Filled adsorbate level below a d level: how the hybridisation energy responds

Result. A filled adsorbate level εa lies below a d level εd of fractional filling f, with Δ = εd − εa > 0. The coupling is V and the overlap has magnitude S = α|V|, with α > 0 and α|V| < 1. To second order in V, and then to first order in α,

E_d = −2(1 − f)V²/Δ + 2(1 + f)αV².

Positive E_d means repulsion.

Comment 1, on "energy". E_d is the change in the sum of one-electron energies of this pair of levels. The bonding state holds 2 electrons and the antibonding state 2f, the same numbers that εa and εd held before coupling.

Comment 2, on "coupling". With overlap, the off-diagonal element H_ad depends on the zero of energy. Here the zero is the midpoint of the two levels, so V = H_ad − s(εa + εd)/2, where H_ad and the levels share any one common zero. The signed overlap is s = −αV: coupling and overlap have opposite signs, whatever the phases of the orbitals.

Comment 3, on "second order in V". Setting the determinant of H − E·S_matrix to zero gives

E² − Δ²/4 = V²(1 + αE)².

Near E = −Δ/2 the left side is −Δ times the shift, and near E = +Δ/2 it is +Δ times the shift, to first order in the shift. To order V² the shifts are therefore

bonding: −V²(1 − αΔ/2)²/Δ = −V²/Δ + αV² − α²V²Δ/4
antibonding: +V²(1 + αΔ/2)²/Δ = +V²/Δ + αV² + α²V²Δ/4.

The term αV² has the same sign in both. This is the orthogonalisation cost, paid by every electron in the pair.

Comment 4, on "first order in α". Weighting the shifts by 2 and 2f gives the result plus −(1 − f)α²V²Δ/2. Small V does not remove this last term relative to the others, since it too is proportional to V². Dropping it is a separate expansion, in αΔ.

Comment 5, on the full shell. At f = 1 the terms in V²/Δ cancel and E_d = 4αV². The secular equation confirms the sign without expansion: the sum of its roots is 2αV²/(1 − α²V²), so two electrons in each state cost 4αV²/(1 − α²V²) > 0.

Question. A model of the CO 5σ level on the (111) surface of a nickel contact film has the assumed values Δ = 6 eV, |V| = 1 eV, α = 0.1 eV⁻¹ and f = 0.9. How does E_d respond when, one at a time and with the other parameters fixed,
(a) f is lowered to 0.8;
(b) the d level is raised by 1 eV;
(c) |V| is multiplied by 0.9;
(d) α is halved?

Comment 6, signs by reasoning.
(a) Electrons leave the antibonding state, whose leading shift V²/Δ + αV² is positive. E_d falls.
(b) A larger Δ weakens the attraction and leaves the cost αV² unchanged. E_d rises.
(c) Both terms scale as V², because S shrinks along with |V|. E_d therefore moves towards zero, and its starting sign decides the direction. It is positive when αΔ > (1 − f)/(1 + f). Here the left side is 0.600 and the right side 0.0526, so E_d starts positive and falls.
(d) The overlap halves at fixed coupling. The cost halves, the attraction stays, and E_d falls.

E_d at the model's α = 0.1 eV⁻¹ is compared with E_d at half that α and without overlap, as the filling f varies in the second-order result with Δ = 6 eV and |V| = 1 eV fixed. Without overlap the interaction is attractive at every filling below f = 1, where it vanishes. With overlap it turns repulsive above f = 0.54 for the halved α and already above f = 0.25 for the full one.

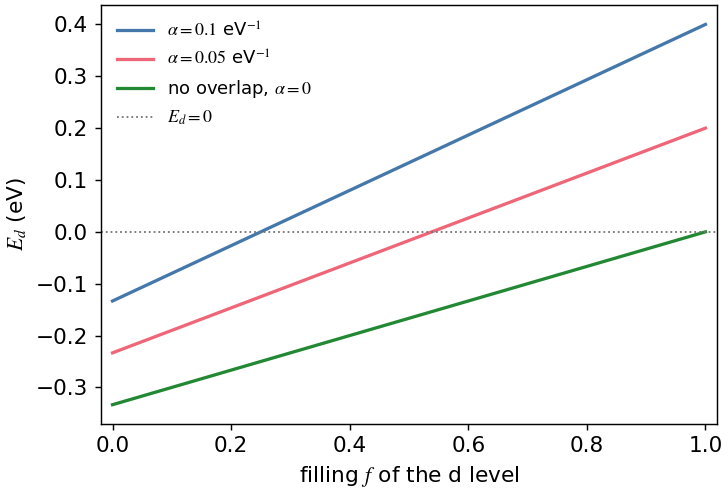

Comment 7, sizes by calculation. The starting value is E_d = 0.347 eV, the sum of an attractive term of −0.0333 eV and a cost of 0.380 eV. Primes mark changed values.

(a) δE_d = 2(f′ − f)V²(1/Δ + α) = −0.0533 eV
(b) δE_d = 2(1 − f)V²(1/Δ − 1/Δ′) = 0.00476 eV
(c) δE_d = [(V′/V)² − 1]E_d = −0.0659 eV
(d) δE_d = 2(1 + f)(α′ − α)V² = −0.190 eV

Comment 8, a check without expansion. Solving the secular equation in full, with the same occupation rule, gives a starting value of 0.348 eV and the changes

(a) −0.0562 eV
(b) 0.00401 eV
(c) −0.0667 eV
(d) −0.191 eV.

All four signs agree with the reasoning. Of the four changes, halving α has the largest effect and raising the d level the smallest. The filling enters both: the attraction carries the factor 1 − f = 0.100, while the cost carries 1 + f = 1.90.